# Precursor exposure time in a forksheet slit

## Problem

Two stacked sheets of a model forksheet transistor are joined along one edge to a dielectric wall. The slit between them is open at the opposite edge. Its depth from the open edge to the wall is $W$ and its spacing is $s$. An oxide is deposited in the slit by atomic layer deposition, and each cycle begins with one exposure to a metal precursor. The exposure ends when both sheet faces and the wall are saturated.

**Data**

| Quantity | Symbol | Value | Status |
|---|---|---|---|
| Depth of the slit | $W$ | 40 nm | given |
| Spacing before the first cycle | $s$ | 8 nm | given |
| Temperature of gas and surfaces | $T$ | 550 K | given |
| Precursor partial pressure in the mouth plane | $p_0$ | 1 Pa | given |
| Number of cycles | $N$ | 20 | given |
| Molecules adsorbed per area at saturation | $K$ | 3 nm⁻² | assumed |
| Mass of a precursor molecule | $M$ | 320 amu | assumed |
| Diffusivity factor | $\beta$ | 0.7 | assumed |
| Film thickness grown per cycle on each surface | $g$ | 0.1 nm | assumed |

**Premises**

1. All quantities are uniform along the channel direction. The surfaces that close the slit in that direction take up no precursor.
2. Precursor molecules collide with the surfaces and not with one another. Their transport along the depth is diffusion with $D=\beta\bar v s$, where $\bar v$ is the mean thermal speed. The factor $\beta$ is held fixed when $W$ or $s$ changes.
3. Growth is diffusion-limited and saturating. A sharp front at depth $X(t)$ separates saturated faces, which take up nothing more, from bare faces. The gas density is zero at the front and beyond it.
4. The slit is empty at $t=0$, and from then on the density in the mouth plane is $n_0=p_0/(k_BT)$. The density $n(x,t)$ is a mean over many equal slits.
5. The spacing is constant during one exposure. Every cycle starts with the same capacity $K$ on all surfaces.

**Find**

(a) the time needed to saturate the two sheet faces in the first cycle;

(b) the further time needed to saturate the wall, and the total;

(c) the ratio of this total to the time for a sheet pair of the same $W$ and $s$ that is open at both edges;

(d) the single exposure time that suffices for each of the $N$ cycles.

## Result

The two sheet faces are saturated after

$$t_f=\frac{K W^2}{D n_0 s}=\frac{K}{\beta\,\bar v\,n_0}\left(\frac{W}{s}\right)^2 .\tag{1}$$

The wall takes a further time

$$t_w=\frac{K W}{D n_0}=\frac{s}{W}\,t_f ,\tag{2}$$

so the complete exposure lasts

$$t=t_f+t_w=\frac{K}{\beta\,\bar v\,n_0}\,\frac{W}{s}\left(\frac{W}{s}+1\right).\tag{3}$$

For the data above, the first cycle needs 5.12 ms. An exposure of 17.1 ms suffices for each of the 20 cycles.

## Proof

### Motion of the front

Let $x$ run from the mouth, $x=0$, to the wall, $x=W$. Between the mouth and the front the faces are saturated, so the gas obeys $\partial n/\partial t=D\,\partial^2 n/\partial x^2$ with no loss term. Take the profile as quasi-steady, which sets the left side to zero; the error of this step is derived below. With $n(0)=n_0$ and $n(X)=0$ the profile is linear:

$$n(x)=n_0\left(1-\frac{x}{X}\right),\qquad J=-D\frac{\partial n}{\partial x}=\frac{D n_0}{X}.$$

Here $J$ is the number of molecules per time and per area of slit cross-section. Per unit length along the channel the cross-section is $s$, so molecules reach the front at the rate $sJ$. An advance $dX$ saturates an area $dX$ on the upper face and the same area on the lower face, so each face takes up $K\,dX$ molecules, half of those that arrive. Hence

$$K\frac{dX}{dt}=\frac{s D n_0}{2X}.\tag{4}$$

Separation of variables with $X(0)=0$ gives

$$t=\frac{K}{sDn_0}\int_0^{X}2x\,dx=\frac{K X^2}{D n_0 s}.\tag{5}$$

Setting $X=W$ yields the first form of (1), and inserting $D=\beta\bar v s$ yields the second.

### Saturation of the wall

While $X<W$ the density at the wall is zero, so the wall is still bare when the front arrives. It then takes up the arriving molecules at $n(W)=0$. The linear profile with $X=W$ is the steady solution for this condition, and the flux stays at $Dn_0/W$. The wall area equals the slit cross-section, so saturation requires $(Dn_0/W)\,t_w=K$. This is (2), and the sum of (1) and (2) is (3).

The molecule count confirms the result. By (5) the front position is $X=\sqrt{Dn_0st/K}$, and the number that enters per unit channel length up to $t_f$, counted for each of the two faces, is

$$\int_0^{t_f}\frac{sDn_0}{2X(t)}\,dt=\sqrt{K D n_0 s\,t_f}=KW .$$

During $t_w$ a further $Ks$ enters. The total, $KW$ for each face and $Ks$ for the wall, is the capacity of two faces and the wall.

### Error of the quasi-steady profile

The diffusion equation with a moving front also has a solution that keeps the time derivative:

$$n=n_0\left[1-\frac{\operatorname{erf}\!\big(x/(2\sqrt{Dt})\big)}{\operatorname{erf}\lambda}\right],\qquad X=2\lambda\sqrt{Dt}.$$

It satisfies $n(0)=n_0$ and $n(X)=0$. The balance at the front, $-\frac{1}{2}\,sD\,\partial n/\partial x=K\,dX/dt$ at $x=X$, becomes

$$\frac{s n_0\,e^{-\lambda^2}}{2\sqrt\pi\,\operatorname{erf}\lambda}\sqrt{\frac{D}{t}}=K\lambda\sqrt{\frac{D}{t}},$$

which fixes $\lambda$ through

$$\sqrt\pi\,\lambda\,e^{\lambda^2}\operatorname{erf}\lambda=\varepsilon,\qquad \varepsilon=\frac{1}{2}\,\frac{n_0 s}{K}.\tag{6}$$

The parameter $\varepsilon$ compares the gas that fills a slit at density $n_0$ with the capacity of its two faces. The front reaches the wall at $t_\lambda=(W/2\lambda)^2/D$. Since $t_f=W^2/(2\varepsilon D)$, the ratio is $t_\lambda/t_f=\varepsilon/(2\lambda^2)$. For small $\lambda$ the left side of (6) is $2\lambda^2+\tfrac{4}{3}\lambda^4+\dots$, so that

$$\frac{t_\lambda}{t_f}=1+\frac{2\lambda^2}{3}+\dots=1+\frac{\varepsilon}{3}+\dots$$

With the present data $\varepsilon/3$ is 5.9 × 10⁻⁸. This is the leading relative error of (1) that comes from the quasi-steady step.

### Dependence on the geometry

At fixed $K$, $\beta$, $T$, $M$ and $p_0$, equation (1) makes $t_f$ proportional to $(W/s)^2$. One factor $1/s$ comes from the slit cross-section and the other from the diffusivity. If $\beta$ is replaced by a function of $W/s$, the time still depends on $W$ and $s$ through their ratio, but the factor $1/\beta(W/s)$ then multiplies the square.

For the pressure dependence, insert $n_0=p_0/(k_BT)$ and the Maxwell mean speed $\bar v=\sqrt{8k_BT/(\pi M)}$ into (3):

$$t=\frac{K}{\beta p_0}\sqrt{\frac{\pi M k_BT}{8}}\;\frac{W}{s}\left(\frac{W}{s}+1\right).\tag{7}$$

At fixed temperature the product $p_0t$ is therefore set by the surface, the molecule and the ratio $W/s$.

## Numerical solution

**Gas data.** The mouth density is $n_0=p_0/(k_BT)=$ 1.32 × 10²⁰ m⁻³. The mean speed is $\bar v=\sqrt{8k_BT/(\pi M)}=$ 191 m/s. The diffusivity in the first cycle is $D=\beta\bar vs=$ 1.07 × 10⁻⁶ m²/s.

**(a) Sheet faces.** The numerator of (1) is $KW^2=$ 4800, a pure number. The denominator is $Dn_0s=$ 1.13 × 10⁶ s⁻¹. The quotient is

$t_f=$ 4.26 ms.

**(b) Wall and total.** The ratio $s/W$ is 0.200. Equation (2) gives $t_w=$ 0.853 ms, and the total is

$t=t_f+t_w=$ 5.12 ms.

**(c) Comparison with two open edges.** Without the wall, fronts enter from both edges and meet at the middle, so each travels $W/2$. Equation (5) with $X=W/2$ gives

$$t_2=\frac{K W^2}{4 D n_0 s},$$

which is 1.07 ms. The ratio of the times is

$$\frac{t}{t_2}=4\left(1+\frac{s}{W}\right),$$

which is 4.80. The factor 4 comes from the doubled travel of the front, and the term $s/W$ comes from coating the wall.

**(d) All cycles.** Each completed cycle adds $g$ to both faces, so cycle $j$ starts with the spacing

$$s_j=s-2(j-1)g .$$

The film on the wall moves the closed end by $g$ toward the mouth. The outer edges of the sheets are taken to receive the same film, which moves the mouth outward by $g$. The depth therefore stays at $W$. Equation (3) with $s_j$ in place of $s$ gives:

| Cycle $j$ | Spacing $s_j$ (nm) | Exposure time $t_j$ (ms) |
|---|---|---|
| 1 | 8 | 5.12 |
| 10 | 6.20 | 8.20 |
| 20 | 4.20 | 17.1 |

Both terms of (3), $(W/s_j)^2$ and $W/s_j$, grow as $s_j$ shrinks, so the last cycle needs the longest exposure. A single exposure time that suffices for each cycle is thus 17.1 ms, which is 3.34 times the requirement of the first cycle.

The spacing $s$ at the start of a cycle is varied in the plot of the total exposure time and its two parts, with the depth fixed at $W=$ 40 nm, the temperature at 550 K, the precursor pressure at 1 Pa, and $K$, $M$ and $\beta$ at their tabulated values. Between the spacings of the first and the last cycle, most of the increase in the total comes from the sheet faces, while the wall adds a smaller part throughout.

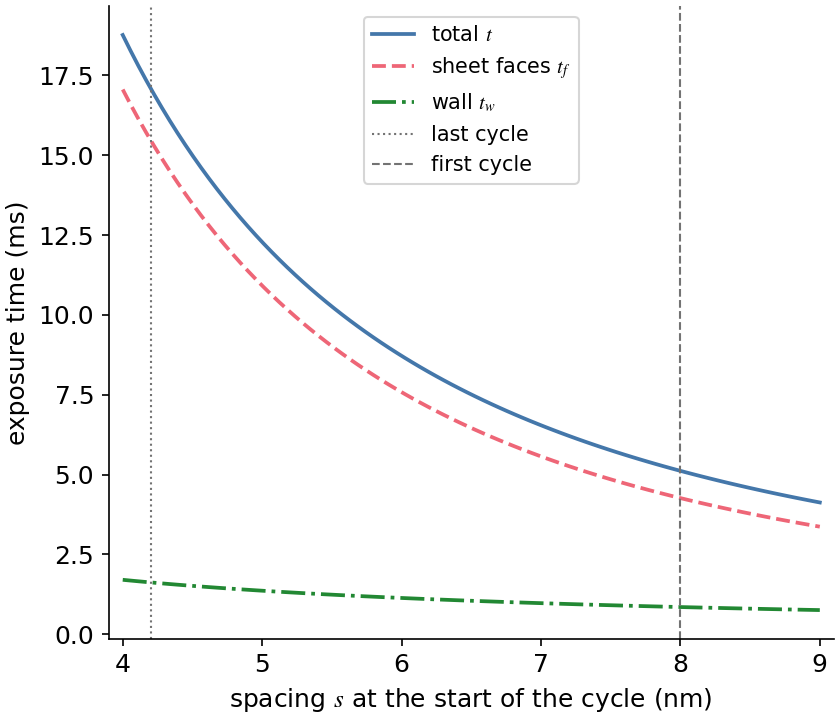

**Answers for the model slit:** (a) 4.26 ms; (b) 0.853 ms more, 5.12 ms in total; (c) a ratio of 4.80; (d) 17.1 ms.